Student: The argument for the average resonance width takes two lines. A resonance of width Γ decays at the rate Γ/ħ, the RRKM rate is k_RRKM = N(E)/(2πħρ), and equating the average of the first to the second gives

⟨Γ⟩ρ = N(E)/(2π).   (1)

Here ρ is the density of states of the molecule at energy E, and N(E) counts the channels through the transition state. But a width belongs to a pole, and the RRKM rate is a flux. Why may I equate them?

Lecturer: You may when every channel transmits weakly. We can find the step that uses this assumption and then do without it. Conventions first. Amplitudes vary as exp(−iEt/ħ), and a resonance is a pole at the complex energy z = E_r − iΓ/2. Its population falls as exp(−Γt/ħ), so its decay rate is Γ/ħ. The Fourier transform of its amplitude over t > 0 has a squared modulus proportional to 1/[(E − E_r)² + Γ²/4], a Lorentzian of full width Γ at half maximum.

All the states we count share one set of conserved quantum numbers, and ⟨Γ⟩ is the arithmetic mean over all poles in an energy window. A channel c is one state of the motion transverse to the reaction coordinate. It passes the barrier with probability T_c, tunnelling included, and N = Σ_c T_c.

Student: Then give me a model in which I can calculate the two sides of (1) separately.

Lecturer: It has four premises. First, there are M channels, and the state inside the well is a column a of M amplitudes, taken just after reflection from the barrier. Second, the reflected wave comes back after a time τ common to all channels, with its amplitudes mixed by a unitary matrix U. This matrix describes the intramolecular energy flow. Third, the barrier does not mix channels. It reflects channel c with amplitude √(1 − T_c), where 0 ≤ T_c < 1, and whatever passes does not return. The reflection phases are included in U. Fourth, U and the T_c are constant across the energy window.

Let r be the diagonal matrix of the reflection amplitudes. One round trip is then

a(t + τ) = A a(t),   A = rU.   (2)

Student: Where are the poles in that?

Lecturer: A solution proportional to exp(−izt/ħ) is an eigenvector of A with eigenvalue λ = exp(−izτ/ħ). The M eigenvalues λ_j therefore give the widths

Γ_j = −(ħ/τ) ln|λ_j|².   (3)

The phase of λ_j fixes E_r up to a multiple of 2πħ/τ. A window of that length holds M poles, so

ρ = Mτ/(2πħ).   (4)

For the flux, fill the M channels equally and incoherently, which is the microcanonical state. A unitary U leaves that state unchanged, and the barrier then removes the fraction Σ_c T_c/M = N/M. The fraction lost per unit time in this first round trip is

N/(Mτ) = N/(2πħρ) = k_RRKM.   (5)

Student: You have not assumed that any T_c is small, and you already have the RRKM rate.

Lecturer: Right, so the assumption has to enter on the side of the poles. Start from the closed molecule, with r equal to the unit matrix. Let U have distinct eigenvalues exp(−iφ_j) and normalised eigenvectors with components u_cj. Now open the barrier slightly, write √(1 − T_c) ≈ 1 − T_c/2, and use first-order perturbation theory:

λ_j ≈ exp(−iφ_j) [1 − ½ Σ_c T_c|u_cj|²].

Putting this in (3) and keeping the first order gives

Γ_j ≈ (ħ/τ) Σ_c T_c|u_cj|².   (6)

The eigenvectors form a complete orthonormal set, so Σ_j |u_cj|² = 1 for each channel. The mean of (6) over j is ħN/(Mτ), and with (4) that is equation (1). The assumption entered in (6), where we expanded the square root and the logarithm and used the eigenvectors of the closed molecule for the open one.

Student: To go further you would need the second-order change of every eigenvalue. That involves all the spacings φ_j − φ_k, so the correction must depend on the details of U.

Lecturer: We need the sum of the widths, and by (3) that is the logarithm of a product of eigenvalues. The product is the determinant of A. Since |det U| = 1,

Π_j |λ_j|² = |det r|² |det U|² = Π_c (1 − T_c).

Take the logarithm, divide by M and use (4):

⟨Γ⟩ρ = L/(2π),   L = −Σ_c ln(1 − T_c).   (7)

This is the Moldauer–Simonius relation. Within our four premises it holds for any transmission probabilities below 1. It has the form of (1), with each T_c replaced by −ln(1 − T_c).

Student: And the first correction comes from expanding the logarithm.

Lecturer: Yes. Write P = Σ_c T_c², so that L = N + P/2 + …. Define δ as the relative excess of the mean decay rate of the poles over the RRKM rate:

⟨Γ⟩/ħ = k_RRKM (1 + δ),   δ = L/N − 1.   (8)

Its leading term is

δ₁ = P/(2N).   (9)

That is half the mean transmission probability, with each channel weighted by its share T_c/N of the flux. We can also bound the remainder. In the series −ln(1 − T) − T = T²/2 + T³/3 + …, no term is negative and no coefficient exceeds 1/2, so the sum lies between T²/2 and T²/[2(1 − T)]. With T_max the largest of the T_c,

δ₁ ≤ δ ≤ δ₁/(1 − T_max).   (10)

Equation (1) thus underestimates the mean width, and δ₁ itself is at most T_max/2.

Student: I distrust how U dropped out. I expected rapid energy flow to be the assumption behind anything with RRKM in its name.

Lecturer: Compare two molecules, each with a single open channel of transmission T and with M − 1 closed ones. In the first, U is diagonal and no energy flows. One pole has the width −(ħ/τ) ln(1 − T), and the others have zero width.

In the second, U moves the amplitude of each channel to the next one around a ring. After M steps every amplitude has met the open channel once, so the M-th power of A is √(1 − T) times the unit matrix. The eigenvalues are the M roots of λ^M = √(1 − T). These poles are equally spaced, and each has the width −(ħ/Mτ) ln(1 − T).

The two molecules have the same mean width. Energy flow decides how the total width is shared among the resonances, and the barrier fixes the total. It follows that a mean width agreeing with (7) is no evidence that the individual resonances decay statistically.

Student: Stay with the ring. If M is large, each resonance loses a tiny fraction per step. Surely first-order perturbation theory is then good, whatever T is.

Lecturer: The perturbation has to be compared with the spacing of the eigenvalues. On the ring |u_cj|² = 1/M, so the first-order change of an eigenvalue has the size T/(2M). The spacing of the phases is 2π/M. Their ratio does not contain M, and enlarging the molecule does not make it smaller.

Student: Then the same molecule has two rates, (5) and (7). Which one describes its decay?

Lecturer: Follow the microcanonical state around the ring. At each step a fresh channel, still holding the population 1/M, arrives at the barrier and loses the fraction T of it. After m steps, with m ≤ M, the surviving population is 1 − mT/M. That is a straight line in time, and its slope is −T/(Mτ) = −k_RRKM.

After one lap, of duration Mτ, the population is 1 − T. After two laps it is (1 − T)², and so on. The exponential through these points has the rate −ln(1 − T)/(Mτ), which is Γ/ħ. So k_RRKM is the initial rate of loss, and Γ/ħ is the rate sustained over whole laps. During a lap the outgoing flux stays constant while the population falls, so the loss per remaining molecule rises above its initial value.

Student: But (7) diverges as T approaches 1. How can a finite flux give an infinite mean width?

Lecturer: In that limit det A vanishes, and so does at least one eigenvalue. There is then a state that U carries wholly into the open channel and that leaves in one step. The ring is empty after one lap. An exponential with a finite rate does not reach zero in a finite time, so the width has to diverge, while the initial flux (5) stays finite.

Student: I would have stated the condition differently. Resonances are isolated when ⟨Γ⟩ρ ≪ 1, and by (1) that means N ≪ 2π. Isn't that the same as your weak transmission?

Lecturer: They are different conditions. Because L ≥ N, isolation does require N ≪ 2π. The converse fails, since a single channel has N < 1 while its L grows without bound as T approaches 1. The condition for isolation is L ≪ 2π.

Now take three cases. One channel with T = 0.5 has ⟨Γ⟩ρ = 0.110, yet δ = 38.6 %. Spread the same N over 50 channels with T = 0.01 each, and δ drops to 0.503 %. Finally take 1000 of those weak channels. Then ⟨Γ⟩ρ = 1.60, so the resonances overlap, but δ is still 0.503 %. The overlap depends on the sum over channels, and the error of (1) depends on how much each channel transmits.

Student: So isolation tells me nothing about the error?

Lecturer: It gives a bound. The probability that at least one of several independent events occurs is at most the sum of their probabilities, so 1 − Π_c (1 − T_c) ≤ N. The left side is 1 − exp(−L), and therefore

δ ≤ L/[1 − exp(−L)] − 1,   (11)

with equality for a single open channel. For small L the right side is L/2 = π⟨Γ⟩ρ to leading order. The error does vanish in the limit of well separated resonances, but it can be about π times the ratio of width to spacing.

Student: Now take the levels of D₂CO in its ground electronic state S₀, with decay rates read from Stark level crossings. Does a crossing give the flux or the pole?

Lecturer: Model the crossing as a probe level with no width of its own, coupled to a single S₀ resonance by a real matrix element v, with |v| ≪ Γ. An electric field tunes the difference Δ between the probe energy and E_r, and we take it to leave v, the T_c and ρ unchanged. In second order the probe energy shifts by v²/(Δ + iΓ/2). Multiplying the imaginary part by −2/ħ gives the decay rate that the probe acquires:

k_probe = (v²Γ/ħ)/(Δ² + Γ²/4).   (12)

As a function of Δ this is a Lorentzian of full width Γ at half maximum. The crossing gives the width of the pole, so the mean over all the resonances in a window obeys (7).

Student: Then how large is δ there?

Lecturer: We shall calculate it for a model molecule of that kind. Its parameters are assumed, and the results belong to the model and are not data on D₂CO. A nonlinear transition state of four atoms has six internal coordinates, one of which is the reaction coordinate. Along it take a parabolic barrier with an assumed ħω_b = 1500 cm⁻¹, where ω_b is the modulus of the imaginary frequency and energies are quoted as wavenumbers. Take the other five to be separable harmonic vibrations with one assumed quantum, ε = 1000 cm⁻¹. Leave out rotation, and assume a constant density ρ = 100 states per cm⁻¹.

The channels with n transverse quanta number g_n = (n + 4)!/(n! 4!). We keep n = 0 to 5, which makes M = 252 and the window M/ρ = 2.52 cm⁻¹ wide. Let E₀ be the barrier top including the transverse zero-point energy. The transmission formula for a parabolic barrier, evaluated at the centre E of the window, gives

T_n = w_n/(1 + w_n),   w_n = w₀qⁿ,   (13)

where w₀ = exp[(E − E₀)/Θ], q = exp(−ε/Θ) and Θ = ħω_b/(2π). Here Θ = 239 cm⁻¹ and q = 0.0152. Since 1 − T_n = 1/(1 + w_n), our three sums are

N = Σ_n g_n T_n,   P = Σ_n g_n T_n²,   L = Σ_n g_n ln(1 + w_n).   (14)

They give these values, with T₀ the transmission of the lowest channel.

E − E₀ (cm⁻¹) | T₀ | N | ⟨Γ⟩ρ | δ₁ (%) | δ (%)
−1000 | 0.0149 | 0.0161 | 0.00259 | 0.692 | 0.699
−500 | 0.110 | 0.119 | 0.0200 | 5.04 | 5.44
−250 | 0.260 | 0.287 | 0.0523 | 11.8 | 14.3
0 | 0.500 | 0.578 | 0.123 | 21.7 | 33.5
250 | 0.740 | 0.958 | 0.250 | 29.1 | 63.9

In the first row the correction is below one percent. In the second, k_RRKM = 3.58 × 10⁷ s⁻¹, while the mean width of 2.00 × 10⁻⁴ cm⁻¹ corresponds to ⟨Γ⟩/ħ = 3.77 × 10⁷ s⁻¹. At the barrier top, in the fourth row, δ₁ supplies 65 % of the correction, so the full logarithm is needed. In the last row N is still below 1 and the mean width is still below the mean spacing, yet the mean decay rate of the poles exceeds the RRKM rate by 64 %.

Student: Those figures rest on three parameters that you chose. How much of the outcome is your choice?

Lecturer: The density ρ does not appear in (14), so it sets the scale of the widths and has no effect on δ. Giving every channel the same additional degeneracy would multiply N, P and L by a common factor and also leave δ unchanged.

For the other two parameters, go well below the barrier top, where w₀ ≪ 1 and T_n ≈ w₀qⁿ. Extend the sums to all n and use the binomial series Σ_n g_n qⁿ = (1 − q)⁻⁵. Then N ≈ w₀(1 − q)⁻⁵ and P ≈ w₀²(1 − q²)⁻⁵, so that

δ ≈ exp[(E − E₀)/Θ] / [2(1 + q)⁵].   (15)

For the first row this gives 0.703 %, against 0.699 % from the full sums. The transverse vibrations enter through the factor (1 + q)⁵, here 1.08. The rest is the depth below the barrier top in units of Θ, and each further Θ of depth divides the correction by e.

Deep below the barrier top, the full δ, its leading term δ₁ and the estimate (15) merge into one straight line when plotted on a logarithmic scale against E − E₀, here with ħω_b = 1500 cm⁻¹ and ε = 1000 cm⁻¹. Towards the top they separate, with δ₁ below the full result and (15) above it. At E = E₀, (15) gives 46.4 % and δ₁ gives 21.7 %, against δ = 33.5 %.

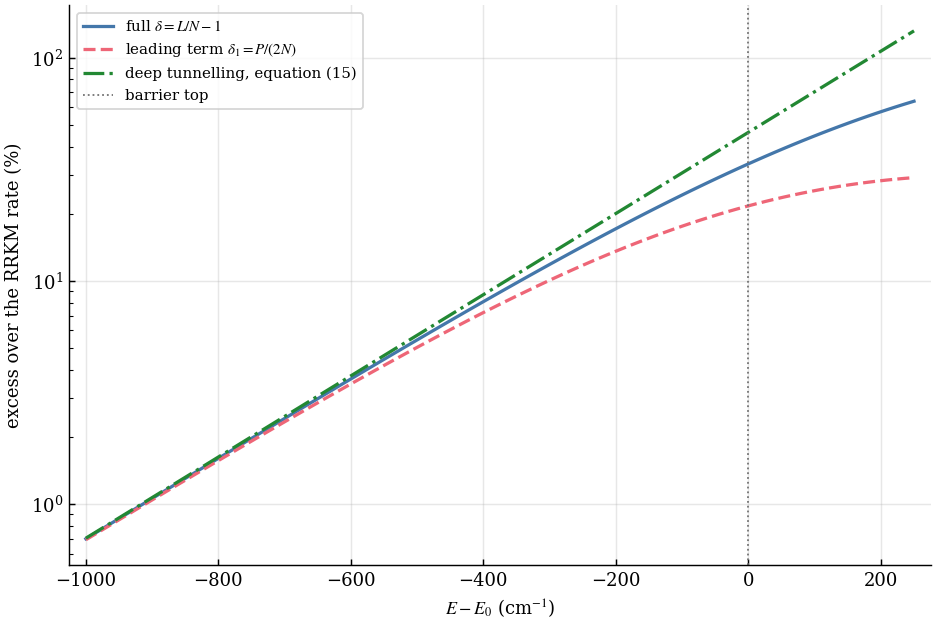

Student: If I did not know E₀ and fitted it to the mean width with (1), I would never notice the correction. It would go into the barrier height.

Lecturer: At a single energy it would. You would find a barrier too low by the amount s that solves

N(E + s) = L(E),   (16)

and s is positive because L > N and N rises with energy. Well below the top N is proportional to exp(E/Θ), so s ≈ Θδ. Solving (16) with the full sums gives s = 1.69 cm⁻¹ for the first row, 14.1 cm⁻¹ for the second and 134 cm⁻¹ at the barrier top. The shift depends on the energy, so with the other parameters fixed no single value of E₀ makes (1) reproduce all the rows.

Student: One more objection. I would have a finite sample of crossings, and the widths differ from one resonance to the next. Could I tell a correction of a few percent from the scatter?

Lecturer: The scatter depends on U, so we need a further premise. For a well mixed molecule with large M, take each |u_cj|² in (6) to be the square of an independent real Gaussian variable with mean zero and variance 1/M. Such a square has mean 1/M and variance 2/M². By (6), a width then has the mean ħN/(Mτ) and the variance 2P(ħ/Mτ)², to leading order in the T_c. The mean of K independent widths, each drawn from a different U at the same T_c, has the relative standard error √(2P/K)/N. This equals δ₁ = P/(2N) when

K = 8/P.   (17)

For the first row of the table that is K = 3.6 × 10⁴ resonances, and for the second it is K = 660. With fewer independent widths than that, the standard error of their mean is larger than the first correction. The M widths of one complete window are not independent: by (7) their mean is the same for every U and has no scatter.

Student: So when every channel transmits weakly I can use (1), with a relative error given by (9), which becomes (15) for our parabolic model with harmonic transverse vibrations deep in the tunnelling range. Near the barrier top I have to replace N by L.

Lecturer: Yes, within the premises of a common return time, unitary mixing in the well, a barrier that does not mix channels, and parameters constant across the window. Under them the microcanonical state starts to decay at k_RRKM = N/(2πħρ), and the poles have the mean decay rate ⟨Γ⟩/ħ = L/(2πħρ). The second exceeds the first by the fraction Σ_c T_c²/(2N) in leading order, and the whole excess in our model grows from 0.70 % in the first row to 33 % at the barrier top.